# The NH₃ dose that maximises growth per time

## Premises and claim

**The cycle.** A model TiN cycle has four steps: a titanium-precursor dose, a purge, an NH₃ dose of length $t$, and a second purge. The three steps other than the NH₃ dose take a fixed total time $t_0>0$. The titanium dose saturates and the purges are complete. Every NH₃ dose is taken to start on the same surface, with $n_s$ equivalent reactive sites per unit area. Sites that the preceding NH₃ dose missed count among these, with unchanged reactivity.

**The growth per cycle.** Each site that reacts with NH₃ adds the same amount of film, and the reaction of all sites adds a thickness $g$. If a fraction $\theta$, the coverage, has reacted by the end of the dose, the growth per cycle is $G=g\theta$.

**The saturation time.** During the dose, NH₃ is an ideal gas of molecular mass $m$ at constant, uniform pressure $p$ and temperature $T$. Its flux onto the surface follows from the Hertz–Knudsen formula. A molecule that strikes an unreacted site reacts irreversibly with probability $\beta$, and one that strikes a reacted site leaves again. A site occupies the area $1/n_s$, so an unreacted site reacts with probability $\beta J/n_s$ per unit time. The inverse of this rate is the saturation time $T_s$:

$$J=\frac{p}{\sqrt{2\pi m k_BT}},\qquad T_s=\frac{n_s}{\beta J}. \tag{1}$$

**The two branches of Lambert's function.** $W(z)$ solves $we^w=z$. The derivative of $we^w$ is $(1+w)e^w$, so $we^w$ falls from $0$ to $-1/e$ on $w<-1$ and rises back to $0$ on $-1<w<0$. Each $z$ between $-1/e$ and $0$ therefore has two real solutions, named $W_{-1}(z)<-1$ and $W_0(z)>-1$.

**The claim.** The quantity to be maximised is the growth per time, $R=G/(t+t_0)$, at fixed $g$, $T_s$ and $t_0$. Put $x=t/T_s$ and $x_0=t_0/T_s$, and mark values at the maximum by a star. Then $x_*$ is the positive root of

$$e^{x_*}=1+x_*+x_0, \tag{2}$$

and in closed form

$$x_*=-1-x_0-W_{-1}\!\left(-e^{-1-x_0}\right). \tag{3}$$

## First route: a rate equation and a stationary point

**From the site balance to the growth law.** Treat the coverage as a smooth function of dose time. The flux onto unreacted sites is $J(1-\theta)$, so

$$n_s\frac{d\theta}{dt}=\beta J(1-\theta),\qquad \theta(0)=0.$$

Separation of variables gives $\theta=1-e^{-x}$. The growth per time is then

$$R=\frac{g}{T_s}f(x),\qquad f(x)=\frac{1-e^{-x}}{x+x_0}.$$

**The derivative, with its sign isolated.** The quotient rule gives

$$f'(x)=\frac{e^{-x}(x+x_0)-(1-e^{-x})}{(x+x_0)^2}=\frac{e^{-x}\,h(x)}{(x+x_0)^2},$$

where $h(x)=1+x+x_0-e^x$. The factor multiplying $h$ is positive. Hence $f'$ has the sign of $h$, and $f'=0$ is equation (2).

**Why the root is the maximum.** At zero dose, $h(0)=x_0>0$. For $x>0$ the slope $h'=1-e^x$ is negative, and $h\to-\infty$ as $x\to\infty$. Thus $h$ has one positive zero. The rate rises before this zero and falls after it, which makes it the global maximum over $x\ge0$.

**The step to Lambert's function.** Put $u=1+x+x_0$. The condition $h=0$ becomes $e^{u-1-x_0}=u$. Multiplication by $-e^{-u}$ gives

$$(-u)\,e^{-u}=-e^{-1-x_0}.$$

Since $x_0>0$, the right side lies between $-1/e$ and $0$, and $-u$ is one of the two real values of $W$.

**Which branch.** At a zero of $h$ we have $u=e^x$. The branch $W_0$ gives $u<1$ and hence a negative dose time. The branch $W_{-1}$ gives $u>1$ and a positive one. Inserting it in $x=u-1-x_0$ yields (3).

**The height of the maximum.** The numerator of $f'$ vanishes when $e^{-x}=f(x)$. At the optimum, the instantaneous growth rate $dG/dt$ at the end of the dose therefore equals the average over the whole cycle. With (2),

$$R_*=\frac{g}{T_s}e^{-x_*}=\frac{g}{T_s+t_*+t_0}. \tag{4}$$

## Second route: site survival and an inequality

**The growth law without a rate equation.** Follow one site, and let $S(t)>0$ be the probability that it is still unreacted after a dose time $t$. The site has no memory and the gas does not change, so $S(t_1+t_2)=S(t_1)S(t_2)$. Then $\ln S$ is additive and monotonic, and by Cauchy's functional equation it is proportional to $t$. The reaction probability per unit time, $1/T_s$, fixes the constant: $\ln S=-t/T_s$. The expected coverage is $\theta=1-S$, so reaching a coverage $\theta<1$ costs the reduced time

$$x=-\ln(1-\theta).$$

**The inequality.** For $y>0$ define

$$D(y)=y-1-\ln y=\int_1^y\left(1-\frac1q\right)dq.$$

For $y>1$ the integrand is positive. For $y<1$ it is negative and the integration runs backwards. Hence $D(y)\ge0$, with equality at $y=1$ and nowhere else.

**Splitting the cycle time.** Introduce a free number $v>1$ and put $y=v(1-\theta)$. Since $\ln y=\ln v-x$,

$$D(y)=v-v\theta-1-\ln v+x=D(v)+x-v\theta.$$

Solving for $x$ and adding $x_0$ gives an identity that holds for every dose:

$$x+x_0=v\theta+D(y)+\left[x_0-D(v)\right].$$

**Choosing the free number.** For $v>1$ the function $D(v)$ increases continuously from zero without bound. There is therefore one $v>1$ for which the bracket vanishes:

$$v-1-\ln v=x_0. \tag{5}$$

This $v$ does not depend on the dose. With it, the cycle time consists of a part proportional to the growth and a non-negative excess:

$$t+t_0=\frac{vT_s}{g}\,G+T_s\,D(y). \tag{6}$$

Dropping the excess gives a ceiling on the growth per time, $R\le g/(vT_s)$.

**Why the ceiling is reached.** The excess vanishes when $y=1$, that is, at $\theta=1-1/v$. This coverage lies between $0$ and $1$, and it is produced by the dose $x_*=\ln v$. Every other dose has a positive excess and a lower rate. Substituting $v=e^{x_*}$ in (5) gives (2), and the ceiling $g/(vT_s)$ becomes (4).

**The closed form.** Exponentiating $\ln v-v=-1-x_0$ gives $(-v)e^{-v}=-e^{-1-x_0}$. The condition $v>1$ selects $-v=W_{-1}(-e^{-1-x_0})$. By (5), $x_*=\ln v=v-1-x_0$, which is (3).

**Unequal doses gain nothing.** Let $N$ cycles have dose times $t_i$ that are fixed beforehand. Equation (6) holds for each cycle with the same $v$, so

$$\sum_{i=1}^N(t_i+t_0)=\frac{vT_s}{g}\sum_{i=1}^NG_i+T_s\sum_{i=1}^ND(y_i).$$

Total expected thickness divided by total time is thus at most $R_*$. Equality requires every $y_i=1$, that is, every $t_i=t_*$.

## What each route assumes

**Shared premises.** Both routes use one kind of site, an irreversible reaction with constant $\beta$, a rectangular and uniform NH₃ pulse, the same starting surface in every cycle, and a $t_0$ independent of the dose.

**Premises of the first route.** It takes the coverage as a deterministic, differentiable quantity and compares processes made of identical cycles. Its stationarity condition, $G'(t)\,(t+t_0)-G(t)=0$, holds for any differentiable growth law. The left side has the derivative $G''(t)\,(t+t_0)$. For any law with $G''<0$, a stationary point is therefore unique and is the maximum. The exponential law enters in turning this condition into (2).

**Premises of the second route.** It assumes memoryless sites and concerns the expected thickness. Expectations add, so it needs no statistical independence between sites. It does not differentiate $R$ and does not assume equal doses. It does use the logarithmic form of $x(\theta)$, through $\ln y=\ln v-x$.

**The objective.** Both routes maximise thickness per time with no further demand on the film. If a coverage of at least $\theta_{\min}$ is required, the best reduced dose is the larger of $x_*$ and $-\ln(1-\theta_{\min})$, because $f$ falls beyond $x_*$.

## Consequences and a model cycle

**How incomplete the dose is.** By (2), the unreacted fraction at the optimum is

$$1-\theta_*=\frac{T_s}{T_s+t_*+t_0}.$$

Differentiating (2) gives $dx_*/dx_0=1/(x_*+x_0)>0$. At fixed $T_s$, shorter purges therefore shorten the optimal dose and lower its coverage.

**Sensitivity to the flux.** At fixed $t$, the reduced dose $x$ is proportional to $J$. The relative response of the growth per cycle is

$$\sigma=\frac{\partial\ln G}{\partial\ln J}=\frac{x}{e^x-1},\qquad \sigma_*=\frac{t_*}{t_*+t_0},$$

where the second form uses (2). At the optimum, the sensitivity equals the fraction of the cycle spent on the NH₃ dose.

**The model's inputs.** Take NH₃ of mass 17 amu at 100 Pa and 700 K, a titanium dose of 1 s and two purges of 1 s each. The assumed parameters of the model are $n_s=$ 5 nm⁻², $\beta=$ 1 × 10⁻⁶ and $g=$ 0.04 nm. The following results belong to this model.

**The model's optimum.** Equation (1) gives $J=$ 2.42 × 10²⁴ m⁻² s⁻¹ and $T_s=$ 2.07 s, so $x_0=$ 1.45. Equation (3) gives $x_*=$ 1.33. Equation (5) gives $v=$ 3.78, whose logarithm is again 1.33. The second row of the table is the optimum.

| $\theta$ | $t$ (s) | $G$ (pm) | $R$ (pm/s) | $\sigma$ |
|---|---|---|---|---|
| 0.5 | 1.43 | 20 | 4.51 | 0.693 |
| 0.735 | 2.75 | 29.4 | 5.11 | 0.478 |
| 0.9 | 4.77 | 36 | 4.64 | 0.256 |
| 0.99 | 9.53 | 39.6 | 3.16 | 0.0465 |

**The gain and its price.** Compared with the dose that reaches a coverage of 0.99, the optimal dose grows the film 1.62 times as fast. It needs 1.35 times as many cycles for a given thickness, and its growth per cycle is 10.3 times as sensitive to the NH₃ flux.

Each curve of $R$ against the dose time peaks where the falling instantaneous rate $dG/dt$ crosses it, as (4) requires. The curves belong to the model cycle, with $T_s=$ 2.07 s and a titanium dose of 1 s, for purges of 0.25 s, 1 s and 3 s each; the vertical line marks $t_*=$ 2.75 s for the middle case. Shorter purges raise the maximum and move it to a shorter dose.

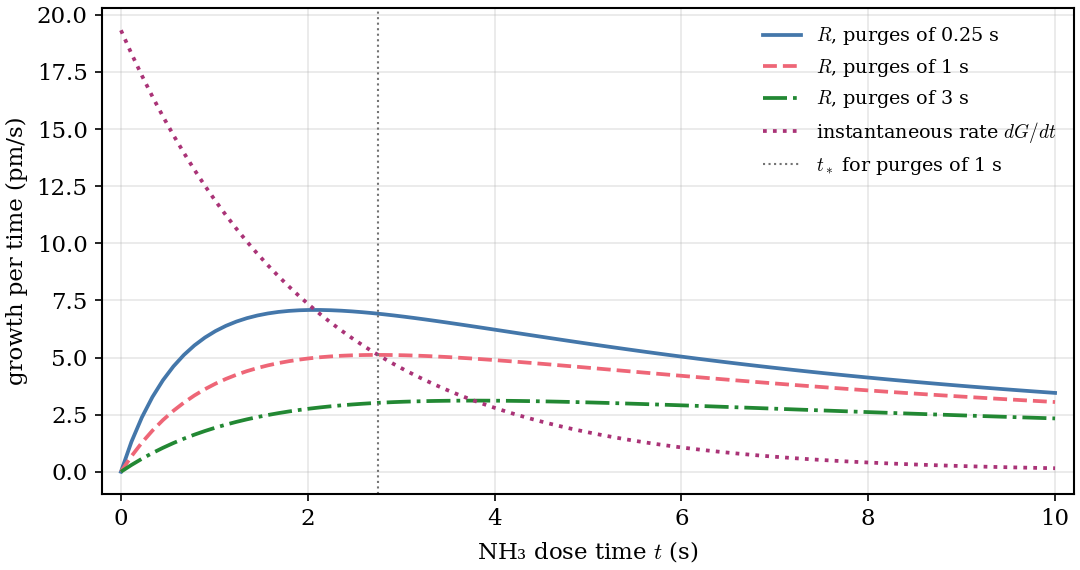

